# Equation of state of the cold relativistic Fermi gas

## Premises and conventions

The gas consists of $N$ identical particles of spin 1/2 and rest mass $m$ in a volume $V$, with number density $n=N/V$. The following premises hold throughout.

1. The particles do not interact, and no external potential acts on them. Each has the energy $\varepsilon(p)=\sqrt{p^2c^2+m^2c^4}$, which includes the rest energy.
2. The temperature is zero, so the gas is in its ground state.
3. The gas is uniform, unpolarised and at rest as a whole.
4. The limit $N,V\to\infty$ is taken at fixed $n$, so that sums over momentum states become integrals.

The Fermi momentum $p_F$ is the largest occupied momentum. The two dimensionless quantities used below are

$$x=\frac{p_F}{mc},\qquad w=\sqrt{1+x^2}.$$

## Results

**Equation of state.** Density and pressure are given in terms of the parameter $x>0$ by

$$n=\frac{1}{3\pi^2}\left(\frac{mc}{\hbar}\right)^3x^3,$$

$$P=\frac{m^4c^5}{24\pi^2\hbar^3}\left[x(2x^2-3)\sqrt{1+x^2}+3\,\operatorname{asinh}x\right].$$

**Limits.** Define two power laws in the density:

$$P_{\rm nr}=\frac{(3\pi^2)^{2/3}}{5}\,\frac{\hbar^2}{m}\,n^{5/3},\qquad
P_{\rm ur}=\frac{(3\pi^2)^{1/3}}{4}\,\hbar c\,n^{4/3}.$$

The pressure lies below both, and it satisfies

$$\frac{1}{\sqrt{1+x^2}}<\frac{P}{P_{\rm nr}}<1,\qquad
1-\frac{1}{x^2}<\frac{P}{P_{\rm ur}}<1 .$$

Hence $P/P_{\rm nr}\to1$ as $x\to0$, and $P/P_{\rm ur}\to1$ as $x\to\infty$.

**Local exponent.** The logarithmic slope

$$\Gamma=\frac{d\ln P}{d\ln n}$$

decreases strictly with density, from the limit 5/3 at $x\to0$ to the limit 4/3 at $x\to\infty$.

**Pressure and kinetic energy.** Let $u$ be the energy density including rest energy, and let $u_k=u-nmc^2$ be the kinetic part. Then

$$\tfrac13u_k<P<\tfrac23u_k .$$

## Proof

### Step 1: filling the momentum states

In a cubic box of side $L$ with periodic boundary conditions, each momentum component is an integer multiple of $2\pi\hbar/L$. One momentum state therefore occupies the volume $(2\pi\hbar)^3/V$ in momentum space. With two spin states for each momentum, the number of one-particle states in $d^3p$ is $\frac{2}{(2\pi\hbar)^3}\,V\,d^3p$.

By the Pauli principle each of these states holds at most one particle. Since $\varepsilon(p)$ increases with $p$, the energy is least when the $N$ states of smallest momentum are filled. They form a sphere of radius $p_F$, and so

$$n=\frac{2}{(2\pi\hbar)^3}\int_0^{p_F}4\pi p^2\,dp=\frac{p_F^3}{3\pi^2\hbar^3}.$$

Solving for the Fermi momentum gives $p_F=\hbar(3\pi^2n)^{1/3}$. Substituting $p_F=mcx$ gives the stated relation between $n$ and $x$.

The energy density follows from the same count of states:

$$u=\frac{1}{\pi^2\hbar^3}\int_0^{p_F}p^2\varepsilon(p)\,dp .$$

### Step 2: the pressure as an integral

The pressure is $P=-(\partial F/\partial V)_{T,N}$ with the free energy $F=E-TS$. At zero temperature $F=E$. The ground-state energy is $E=V\,u(n)$, and at fixed $N$ the density obeys $\partial n/\partial V=-n/V$. Therefore

$$P=-\left(\frac{\partial E}{\partial V}\right)_N=n\frac{du}{dn}-u .$$

Both $u$ and $n$ depend on the density through $p_F$. Their differentials are

$$du=\frac{p_F^2\,\varepsilon(p_F)}{\pi^2\hbar^3}\,dp_F,\qquad dn=\frac{p_F^2}{\pi^2\hbar^3}\,dp_F .$$

Their quotient is $du/dn=\varepsilon(p_F)$, which is the chemical potential with the rest energy included. Thus

$$P=n\,\varepsilon(p_F)-u
=\frac{1}{3\pi^2\hbar^3}\left[p_F^3\varepsilon(p_F)-3\int_0^{p_F}p^2\varepsilon(p)\,dp\right].$$

Integration by parts turns the bracket into $\int_0^{p_F}p^3\varepsilon'(p)\,dp$, because the boundary term at $p=0$ vanishes. The derivative is the particle speed, $\varepsilon'(p)=v(p)=pc^2/\varepsilon(p)$. Hence

$$P=\frac{1}{3\pi^2\hbar^3}\int_0^{p_F}p^3v(p)\,dp .$$

With $p=mct$, the speed is $v=ct/\sqrt{1+t^2}$, and the integral becomes

$$P=\frac{m^4c^5}{3\pi^2\hbar^3}\,J(x),\qquad J(x)=\int_0^x\frac{t^4}{\sqrt{1+t^2}}\,dt .$$

The rest energy contributes $nmc^2$ to $u$. This term is linear in $n$, so it cancels from $n\,du/dn-u$, and the pressure does not depend on whether the rest energy is counted.

### Step 3: the integral in closed form

Let $J_k=\int_0^x t^k(1+t^2)^{-1/2}dt$, so that $J=J_4$ and $J_0=\operatorname{asinh}x$. Since $t/\sqrt{1+t^2}$ is the derivative of $\sqrt{1+t^2}$, integration by parts gives

$$J_4=x^3w-3\int_0^xt^2\sqrt{1+t^2}\,dt .$$

In the remaining integral write $\sqrt{1+t^2}=(1+t^2)/\sqrt{1+t^2}$. It then equals $J_2+J_4$, and

$$4J_4=x^3w-3J_2 .$$

The same procedure applied to $J_2$ gives

$$J_2=xw-\int_0^x\sqrt{1+t^2}\,dt=xw-J_0-J_2,$$

so that $J_2=\tfrac12(xw-\operatorname{asinh}x)$. Insertion into the relation for $J_4$ yields

$$J(x)=\frac{x^3w}{4}-\frac{3}{8}\left(xw-\operatorname{asinh}x\right)
=\frac18\left[x(2x^2-3)w+3\operatorname{asinh}x\right].$$

Multiplication by $m^4c^5/(3\pi^2\hbar^3)$ gives the stated equation of state.

The energy density needs the integral $J_2+J_4$, which is now known as well:

$$u=\frac{m^4c^5}{\pi^2\hbar^3}(J_2+J_4)
=\frac{m^4c^5}{8\pi^2\hbar^3}\left[x(2x^2+1)w-\operatorname{asinh}x\right].$$

### Step 4: the two power laws

The substitution $t=sx$ gives $J$ a form with fixed limits of integration:

$$J(x)=x^5\int_0^1\frac{s^4}{\sqrt{1+s^2x^2}}\,ds .$$

**Small $x$.** Insert $p_F=\hbar(3\pi^2n)^{1/3}$ into $P_{\rm nr}$. The result is

$$P_{\rm nr}=\frac{p_F^5}{15\pi^2\hbar^3m}=\frac{m^4c^5}{3\pi^2\hbar^3}\,\frac{x^5}{5}.$$

The ratio of the pressures is therefore

$$\frac{P}{P_{\rm nr}}=5\int_0^1\frac{s^4}{\sqrt{1+s^2x^2}}\,ds .$$

For $0<s<1$ the factor $1/\sqrt{1+s^2x^2}$ lies between $1/\sqrt{1+x^2}$ and 1. Since $5\int_0^1s^4ds=1$, the ratio lies between the same two values.

**Large $x$.** The other power law becomes

$$P_{\rm ur}=\frac{c\,p_F^4}{12\pi^2\hbar^3}=\frac{m^4c^5}{3\pi^2\hbar^3}\,\frac{x^4}{4},$$

and the ratio is

$$\frac{P}{P_{\rm ur}}=4\int_0^1s^3\,\frac{sx}{\sqrt{1+s^2x^2}}\,ds .$$

The fraction in the integrand is less than 1, which gives $P/P_{\rm ur}<1$. For a lower bound, put $a=1/(sx)^2$. The fraction equals $(1+a)^{-1/2}$. This function is strictly convex in $a$, so for $a>0$ it lies above its tangent at $a=0$, which is $1-a/2$. Consequently

$$\frac{P}{P_{\rm ur}}>4\int_0^1s^3\left(1-\frac{1}{2x^2s^2}\right)ds=1-\frac{1}{x^2}.$$

Both pairs of bounds are proved, and the two limits follow from them.

### Step 5: the exponent decreases

The density is proportional to $x^3$, so $d\ln n=3\,dx/x$. The pressure is proportional to $J$, and $J'(x)=x^4/w$. Therefore

$$\Gamma=\frac{x}{3}\,\frac{J'(x)}{J(x)}=\frac{x^5}{3wJ(x)} .$$

Take the reciprocal and insert the form of $J$ with fixed limits:

$$\frac1\Gamma=3\int_0^1s^4\sqrt{\frac{1+x^2}{1+s^2x^2}}\,ds .$$

The variable $x$ now appears in the integrand alone. With $y=x^2$, the quotient under the root has the derivative

$$\frac{d}{dy}\,\frac{1+y}{1+s^2y}=\frac{1-s^2}{(1+s^2y)^2},$$

which is positive for $0<s<1$. The integrand therefore increases strictly with $x$ at each such $s$. So does $1/\Gamma$, and $\Gamma$ decreases strictly. Because $n$ increases with $x$, the exponent also decreases strictly with density.

The end values follow from the ratios of Step 4, since

$$\frac1\Gamma=\frac35\,w\,\frac{P}{P_{\rm nr}}=\frac34\,\frac{w}{x}\,\frac{P}{P_{\rm ur}} .$$

As $x\to0$, both $w$ and $P/P_{\rm nr}$ tend to 1, and $\Gamma\to5/3$. As $x\to\infty$, both $w/x$ and $P/P_{\rm ur}$ tend to 1, and $\Gamma\to4/3$.

### Step 6: the kinetic-energy bounds

For a particle of momentum $p>0$,

$$pv=\frac{p^2c^2}{\varepsilon}=\frac{\varepsilon^2-m^2c^4}{\varepsilon}
=(\varepsilon-mc^2)\left(1+\frac{mc^2}{\varepsilon}\right).$$

The last factor lies strictly between 1 and 2. The pressure integral of Step 2 can be written as

$$P=\frac13\,\frac{1}{\pi^2\hbar^3}\int_0^{p_F}p^2\,(pv)\,dp,$$

while $u_k$ is the same integral without the factor 1/3 and with $\varepsilon-mc^2$ in place of $pv$. Hence $P$ lies strictly between $\tfrac13u_k$ and $\tfrac23u_k$. This completes the proof.

## Numerical illustration: electrons in fully ionised iron

Consider fully ionised iron at a mass density $\rho$ of 10⁷ g/cm³. The electrons are modelled as the ideal gas of the premises, with $m=m_e$, at zero temperature. The nuclei form a uniform neutralising background, and $P$ denotes the pressure of the electron gas.

Each nucleus of charge number $Z=$ 26 is accompanied by 26 free electrons. The mass per nucleus, electrons included, is taken as the atomic mass $M=$ 55.845 amu. The electron density is then

$$n=\frac{Z\rho}{M},$$

which equals 2.80 × 10³⁰ cm⁻³. The relativity parameter follows as

$$x=\frac{\hbar(3\pi^2n)^{1/3}}{m_ec},$$

with the value 1.68. The equation of state and the formulas of the proof then give the following values.

| Quantity | Value |
|---|---|
| Fermi energy without rest energy, $m_ec^2(w-1)$ | 490 keV |
| Pressure $P$ | 7.63 × 10²² Pa |
| Power law $P_{\rm nr}$ at the same density | 1.30 × 10²³ Pa |
| Power law $P_{\rm ur}$ at the same density | 9.67 × 10²² Pa |
| Ratio $P/P_{\rm nr}$ | 0.586 |
| Ratio $P/P_{\rm ur}$ | 0.789 |
| Ratio $P/u_k$ | 0.530 |
| Exponent $\Gamma$ | 1.45 |
| Bulk modulus of the electron gas, $n\,dP/dn=\Gamma P$ | 1.11 × 10²³ Pa |

The pressure is below both power laws, as the bounds require, and $P/u_k$ lies between 1/3 and 2/3.

The exponent can also be placed between its two limits. Their midpoint is 3/2, and since $\Gamma$ is continuous and strictly decreasing, it takes this value at one density. Solving

$$\frac{x^5}{3\sqrt{1+x^2}\,J(x)}=\frac32$$

gives $x=$ 1.24. For fully ionised iron this corresponds to the mass density

$$\rho=\frac{M}{Z}\,\frac{1}{3\pi^2}\left(\frac{m_ec}{\hbar}\right)^3x^3,$$

which equals 3.96 × 10⁶ g/cm³. The density of the illustration is higher, so its exponent is nearer to 4/3 than to 5/3.

How abruptly does the gas pass from the exponent 5/3 to the exponent 4/3 as it is compressed? The plot shows $\Gamma$ against the mass density of fully ionised iron, with $Z=$ 26 and $M=$ 55.845 amu held fixed, and marks both limits and the density at which $\Gamma=3/2$. The exponent falls smoothly, and the transition is spread over several decades of density.

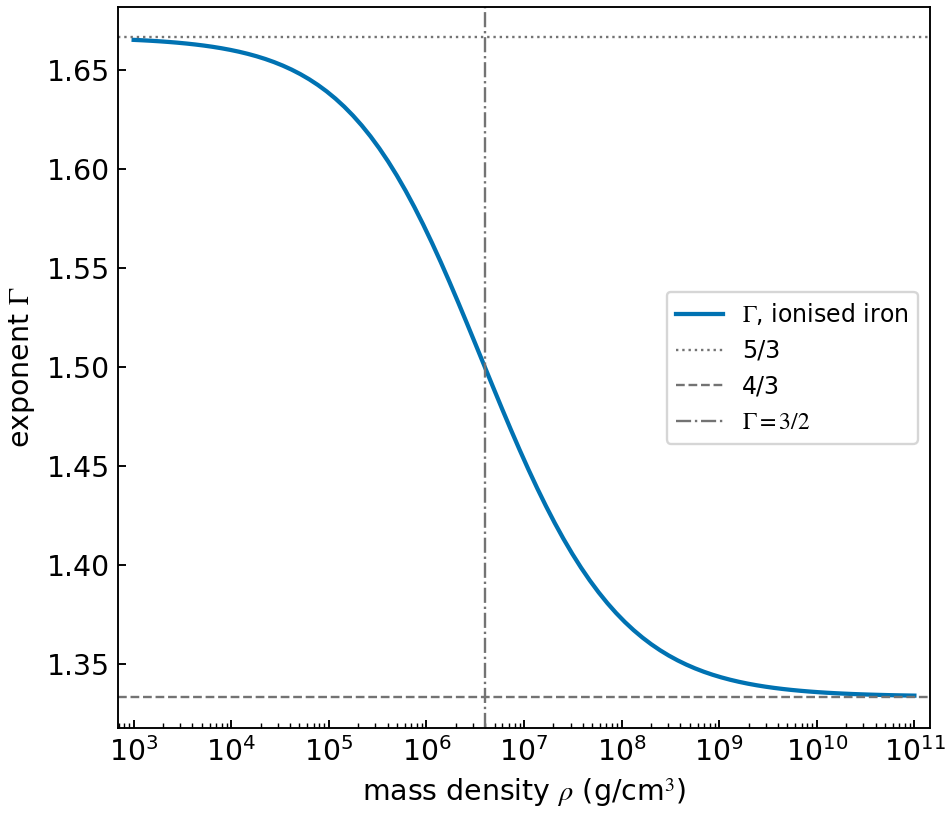

